**Suppressor that desorbs: what it does to the cube-root criterion**

Dear colleague,

With $m$ for suppressor supply and $r$ for leakage, the criterion $m^{1/3}+r^{1/3}<1$ for three steady states assumes that suppressor leaves the surface by burial alone. If it can also desorb, both $m$ and $r$ grow, and the window for three states shrinks. For a leaky suppressor on cobalt this can reverse the verdict, as a model bath shows below.

## Where the assumption enters

Let $u$ be the bare fraction of the surface sites, of which there are $G$ per area. Bare metal grows at speed $v_0$, suppressed metal at $v_1<v_0$, so

$$v=v_0u+v_1(1-u)=(v_0-v_1)(u+r),\qquad r=\frac{v_1}{v_0-v_1}.$$

Per site, suppressor adsorbs at the rate $kC_su$ and is buried at the rate $\beta v(1-u)$. Here $C_s$ is its concentration at the surface and $\beta$ an inverse length. I add desorption at the rate $k_d(1-u)$, which returns intact suppressor to the solution. A steady coverage needs

$$kC_su=\beta v(1-u)+k_d(1-u).$$

The original derivation drops the last term. Diffusion through a layer of thickness $d$, from the bulk concentration $C_b$, supplies the net uptake:

$$\frac{D(C_b-C_s)}{d}=G\left[kC_su-k_d(1-u)\right].$$

Define

$$m=\frac{D}{kGd},\qquad \delta=\frac{k_d}{kC_b},\qquad \Lambda=\frac{\beta(v_0-v_1)}{kC_b}.$$

The diffusion equation gives $C_s/C_b=[m+\delta(1-u)]/(m+u)$. Inserted in the site balance, this yields

$$\Lambda=\frac{m\,[u-\delta(1-u)]}{(m+u)(r+u)(1-u)}.$$

I take the interfacial potential to multiply $v_0$ and $v_1$ by one common factor, which can have any positive value, and to leave $k$, $k_d$ and $\beta$ unchanged. Then $r$ and $\delta$ are fixed, and choosing a potential means choosing $\Lambda>0$.

## The criterion without desorption

For $\delta=0$, consider

$$h(u)=\frac{m}{\Lambda}=\frac{(m+u)(r+u)(1-u)}{u},\qquad h'(u)=1-m-r-\left(\frac{mr}{u^2}+2u\right).$$

As $u$ runs from 0 to 1, $h$ runs from infinity to zero. Several states at one potential therefore require $h$ to rise somewhere. The inequality of arithmetic and geometric means, applied to $mr/u^2+u+u$, gives the bracket the minimum $3(mr)^{1/3}$, at $u=(mr)^{1/3}$. With $a=m^{1/3}$ and $b=r^{1/3}$, the largest slope is

$$1-a^3-b^3-3ab=(1-a-b)(1+a+b+a^2+b^2-ab).$$

The second factor is positive, so $h$ rises somewhere on $u>0$ if and only if $a+b<1$. In that case $u=ab\le 1/4$ lies in the allowed interval. The bracket is convex and $h'(1)<0$, so $h$ falls, rises and falls again, and a range of potentials has three states. If $a+b\ge1$, $h$ falls throughout and each potential has one state.

## The correction

With desorption, the bare fraction at vanishing growth is $u_0=\delta/(1+\delta)$ instead of zero. Measure $u$ from there by setting $u=(\delta+y)/(1+\delta)$. Then $u-\delta(1-u)=y$, and

$$\Lambda=\frac{m(1+\delta)^3\,y}{(m_\delta+y)(r_\delta+y)(1-y)},$$

$$m_\delta=m+\delta(1+m),\qquad r_\delta=r+\delta(1+r).$$

Positive $\Lambda$ corresponds to $0<y<1$. Apart from a constant factor, this is the old function with new parameters, so the old proof applies unchanged. Three states exist for a range of potentials if and only if

$$m_\delta^{1/3}+r_\delta^{1/3}<1.$$

To first order in $\delta$, at fixed positive $m$ and $r$, this becomes

$$m^{1/3}+r^{1/3}+\frac{\delta}{3}\left[\frac{1+m}{m^{2/3}}+\frac{1+r}{r^{2/3}}\right]<1.$$

The cube root is concave, so for $\delta>0$ the first-order sum lies above the full one. A bath that passes the first-order test therefore passes the full test too.

Leakage matters for the form of the correction. At $r=0$ the leakage term is $r_\delta^{1/3}=\delta^{1/3}$, which has no linear expansion. A finite $r$ makes the term linear at small $\delta$.

## Size for a leaky suppressor on cobalt

The numbers below belong to a model cobalt bath, and all its parameters are assumed:

- diffusion coefficient $D$: 10⁻⁶ cm²/s
- layer thickness $d$: 0.01 cm
- site density $G$: 10¹³ cm⁻²
- adsorption constant $k$: 4 × 10⁻¹⁶ cm³/s
- bulk suppressor concentration $C_b$: 5 × 10¹⁶ cm⁻³
- desorption rate $k_d$: 0.1 s⁻¹

They give $m=$ 0.0250 and $\delta=$ 0.00500. I compare two assumed leakage levels.

| Quantity | Suppressor A | Suppressor B |
|---|---:|---:|
| $v_1/v_0$ (assumed) | 0.20 | 0.25 |
| $r$ | 0.250 | 0.333 |
| $m^{1/3}+r^{1/3}$ | 0.922 | 0.986 |
| first-order correction | 0.0252 | 0.0246 |
| $m_\delta^{1/3}+r_\delta^{1/3}$ | 0.946 | 1.01 |

For A, the first-order correction uses up 32.5 percent of the distance to the border, and the three states survive. For B, the old criterion predicts three states, but the full sum exceeds 1 and the range is gone.

In both cases the supply term contributes more to the correction than the leakage term. For A, the cube root of $m$ rises by 0.0188 and that of $r$ by 0.00521.

The same result can be read as a ceiling on leakage. For $m_\delta<1$, solving the full criterion for $r$ gives

$$r<\frac{(1-m_\delta^{1/3})^3-\delta}{1+\delta}.$$

Since $v_1/v_0=r/(1+r)$, desorption lowers the ceiling on $v_1/v_0$ from 0.262 to 0.243 in this bath.

The desorption rate $k_d$ is varied in the plot of this ceiling, with $m=$ 0.0250 and $kC_b=$ 20 s⁻¹ held fixed; three states are possible below the curve. Without desorption both suppressors lie below the ceiling, but at the bath's $k_d=$ 0.1 s⁻¹ only A still does.

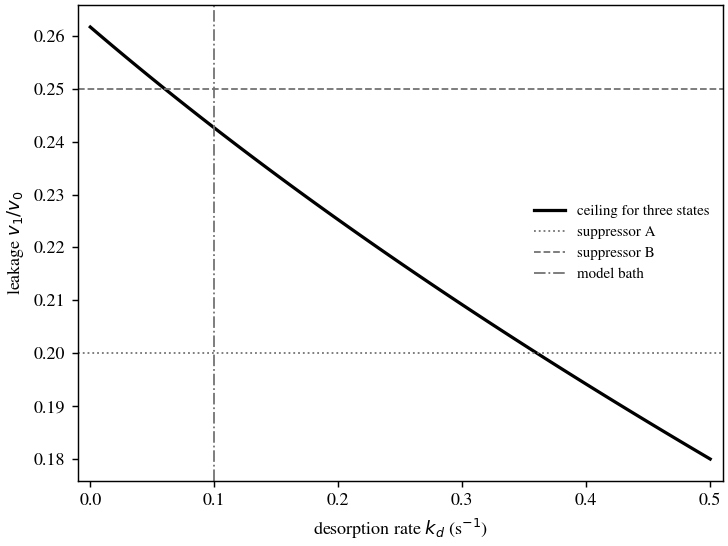

## What you can do with it

**Change the concentration.** In this model $m$ does not depend on $C_b$, while $\delta$ is inversely proportional to it. More suppressor in the bath therefore weakens the correction. Suppressor B regains its three states when $C_b$ exceeds 8.37 × 10¹⁶ cm⁻³, with the other parameters held fixed. For A at the original concentration, the states persist until $k_d$ reaches 0.361 s⁻¹.

**Check what your leakage measurement contains.** As $\Lambda\to0$, the bare fraction tends to $u_0$, and the measured growth speed $v$ obeys

$$\frac{v}{v_0-v}\to\frac{r+u_0}{1-u_0}=r_\delta.$$

A leakage ratio obtained in this limit already includes desorption. Use it directly as $r_\delta$, and correct $m$ alone. Adding $\delta(1+r)$ to it would count the desorbed sites twice.